MEASUREMENT INTERVALS FOR A SOFT SENSOR WHEN THE READING IS NOT EXACT
Solution key: ellipsometry sampling after PECVD oxide

PROBLEM

A soft sensor predicts the mean oxide thickness of every wafer leaving a PECVD chamber. Its prediction error is a random walk: from one wafer to the next it gains an independent increment of mean zero and variance Q. Every N-th wafer is measured by ellipsometry, at a cost c per measurement. Each wafer also incurs an expected loss k times the variance of its thickness estimate. On a measured wafer, the estimate after the measurement counts.

(a) Find the interval that minimises the mean cost per wafer if readings are exact.
(b) Locate the use of exactness in the derivation.
(c) Let each reading carry an independent error of mean zero and variance R. Find the variance left after a measurement.
(d) Derive the first corrections to cost, trigger variance and interval.
(e) Evaluate them for the model system below.
(f) Find what happens if the trigger variance from (a) is kept although readings are noisy.

Model system, all values assumed: the random-walk increment has standard deviation 0.2 nm, the reading error has standard deviation 0.3 nm, k = 1 cost unit per nm² and wafer, and c = 8 cost units.

Convention: the trigger variance is the predicted variance of the wafer about to be measured, before its reading is used. N is treated as a continuous positive variable until whole numbers are called for.

SOLUTION

(a) The square-root law (3 marks)

An exact reading sets the variance to zero. The N wafers of one cycle then have variances 0, Q, 2Q, …, (N − 1)Q, whose mean is Q(N − 1)/2. The mean cost per wafer is

C₀(N) = c/N + kQ(N − 1)/2.

Setting the derivative −c/N² + kQ/2 to zero gives

N₀ = √(2c/(kQ)).

The second derivative 2c/N³ is positive, so this is the minimum. The next wafer to be measured has accumulated N₀ increments, so the trigger variance is

N₀Q = √(2cQ/k).

The minimum cost is C₀(N₀) = kQ(N₀ − 1/2).

(b) Where exactness enters (2 marks)

Exactness enters at one place: the first term of the list 0, Q, 2Q, …. If a measurement leaves the variance P instead of zero, the list becomes P, P + Q, …, P + (N − 1)Q, and the mean cost becomes

C(N) = c/N + kQ(N − 1)/2 + kP.

The growth per wafer and the measurement cost are unchanged. Whether the best interval moves depends on whether P depends on N.

(c) The variance after a noisy measurement (5 marks)

Let M be the variance just before the reading is used. The estimate is moved by a fraction K of the difference between reading and prediction. The old error then enters with weight 1 − K and the reading error with weight K in magnitude. As the two are independent, the new variance is

(1 − K)²M + K²R.

It is smallest at K = M/(M + R), where it equals

P = MR/(M + R).

This expression increases with M, so a smaller variance now also gives smaller variances after all later measurements. The choice of K is therefore the best one for the long-run cost as well.

With a fixed interval, M = P + NQ. The update P → (P + NQ)R/(P + NQ + R) has slope R²/(P + NQ + R)², which is at most [R/(NQ + R)]² < 1. Repeated measurements therefore converge to one steady value of P.

Measure variances in units of Q: r = R/Q, p = P/Q, m = M/Q. The steady state obeys

p² + Np = Nr,

with the positive solution

p(N) = [√(N² + 4Nr) − N]/2.

Writing the quadratic as p = r − p²/N shows that p < r. Inserting p = r + O(r²) on the right gives

p = r − r²/N + O(r³).

The first term does not contain N. The dependence on the interval starts at second order in r.

(d) The first corrections (6 marks)

Divide the cost by kQ and use c/(kQ) = N₀²/2:

J(N) = C(N)/(kQ) = N₀²/(2N) + (N − 1)/2 + p(N).

Differentiation gives

J′(N) = [G(N) − N₀²]/(2N²), with G(N) = N²(N + 2r)/√(N² + 4Nr).

The logarithmic derivative of G is

3/(2N) + 1/(N + 2r) − 1/[2(N + 4r)].

It is positive because the last term is smaller in magnitude than the first. G thus rises steadily from 0 without bound, and J has a single minimum N*, at which G(N*) = N₀².

The direction of the shift follows from

(N + 2r)²/(N² + 4Nr) = 1 + 4r²/(N² + 4Nr) > 1.

Hence G(N) > N² for r > 0, and N* < N₀. With optimal weighting, reading noise shortens the best interval.

For the size, let r → 0 at fixed N₀. The square root of the last expression is 1 + 2r²/N² + O(r³), so the condition for the minimum becomes

N*² + 2r² + O(r³) = N₀².

Therefore

N* = N₀ − r²/N₀ + O(r³).

The trigger variance in units of Q is m* = N* + p(N*). Adding the two expansions gives

m* = N₀ + r − 2r²/N₀ + O(r³).

For the cost, the displacement of N from N₀ is of order r². Since J is stationary at N₀ when r = 0, this displacement alters the minimum value at order r⁴, and

J(N*) = N₀ − 1/2 + r − r²/N₀ + O(r³).

In the original units the first corrections are:

Mean cost: +kR
Trigger variance: +R
Interval: −R²/(Q²N₀)

The cost and the trigger variance change at first order in R, the interval at second order. The reason is visible in (c): to first order, noise adds the same variance R to every wafer, whatever the interval.

Check by a simpler update: if the raw reading replaces the estimate, then K = 1 and P = R for every N. The added cost is kR for any R, the best interval stays at N₀, and the trigger variance is N₀Q + R. The second-order terms above therefore stem from the optimal weighting.

(e) Size in the model system (4 marks)

The variances are Q = 0.040 nm² and R = 0.090 nm², so r = 2.25. The square-root law gives N₀ = 20.0 wafers.

The condition G(N*) = N₀² is solved numerically and compared with the expansions.

Trigger variance
Exact readings: 0.800 nm²
First correction: +0.0900 nm²
Through second order: +0.0698 nm²
Numerical solution: +0.0747 nm², or 9.3 % of the value for exact readings

Mean cost per wafer
Exact readings: 0.780 cost units
First correction: +0.0900 cost units
Through second order: +0.0799 cost units
Numerical solution: +0.0816 cost units

Interval
Exact readings: 20.0 wafers
First correction: −0.25 wafers
Numerical solution: −0.17 wafers

The interval has to be a whole number. Because J falls up to N* and rises beyond it, the candidates are the two whole numbers on either side of N*, namely 19 and 20. Their mean costs are 0.86236 and 0.86166 cost units. The best whole interval is 20 wafers, the same as for exact readings. In this model the noise changes the cost and the trigger variance, but not the sampling plan.

Part (d), the first corrections, is illustrated by the numerical optimum plotted against r = R/Q, with N₀ held at 20.0 wafers and N treated as continuous. Each quantity is shown as a percentage change from its value for exact readings. The mean cost and the trigger variance rise linearly at small r, whereas the interval starts out flat and shortens only slightly.

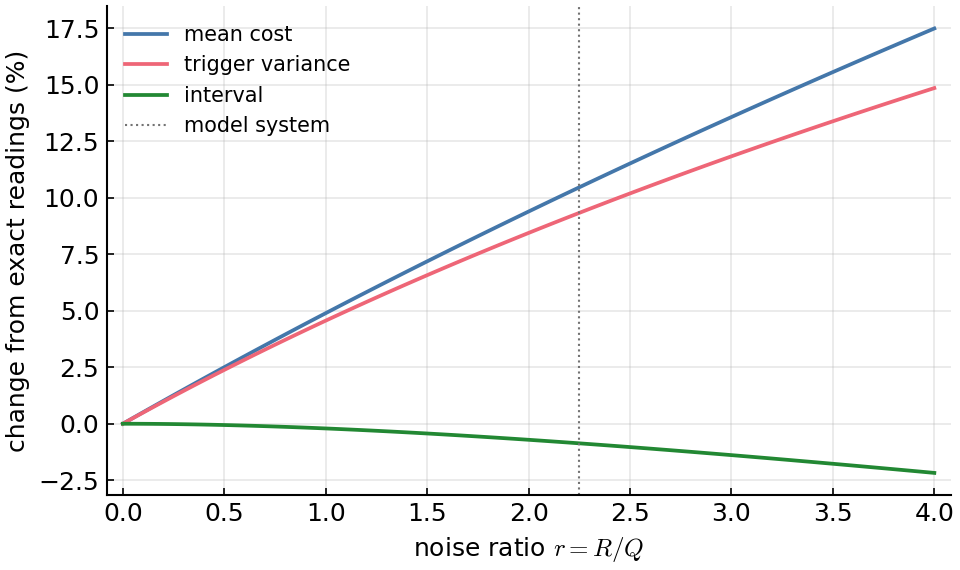

(f) Keeping the old trigger variance (4 marks)

Suppose the sensor correctly tracks its variance with noisy readings, but calls for a measurement at the old value M = N₀Q. Then m = N₀, and the measurement leaves p = N₀r/(N₀ + r). The number of increments between measurements is

N_old = N₀ − p = N₀²/(N₀ + r) = N₀ − r + O(r²).

The interval is now wrong at first order, although the best interval moves at second order. At r = 0 the second derivative of J is N₀²/N³, which equals 1/N₀ at N₀. The excess cost is half this curvature times the squared displacement:

J(N_old) − J(N*) = r²/(2N₀) + O(r³).

For the model system N_old = 17.98 wafers. In whole wafers the rule reads: measure the first wafer whose predicted variance is at least the threshold. Starting below the threshold, the first measurement occurs with m between N₀ and N₀ + 1. It leaves p between 2.022 and 2.032. After 17 further wafers the variance is still below the threshold, and after 18 it has reached it. The same argument applies to each later cycle, so the interval settles at 18 wafers.

Compared with the best whole interval of 20, this means 11 % more measurements and a mean cost higher by 0.43 %.

The remedy is to raise the threshold to m*Q = 0.875 nm². The same whole-wafer argument with m* in place of N₀ then gives an interval of 20 wafers.

Final answer: exactness fixes the starting variance of each cycle. Without it, the trigger variance becomes √(2cQ/k) + R and the mean cost rises by kR, both to first order in R, while the interval √(2c/(kQ)) is unchanged to that order.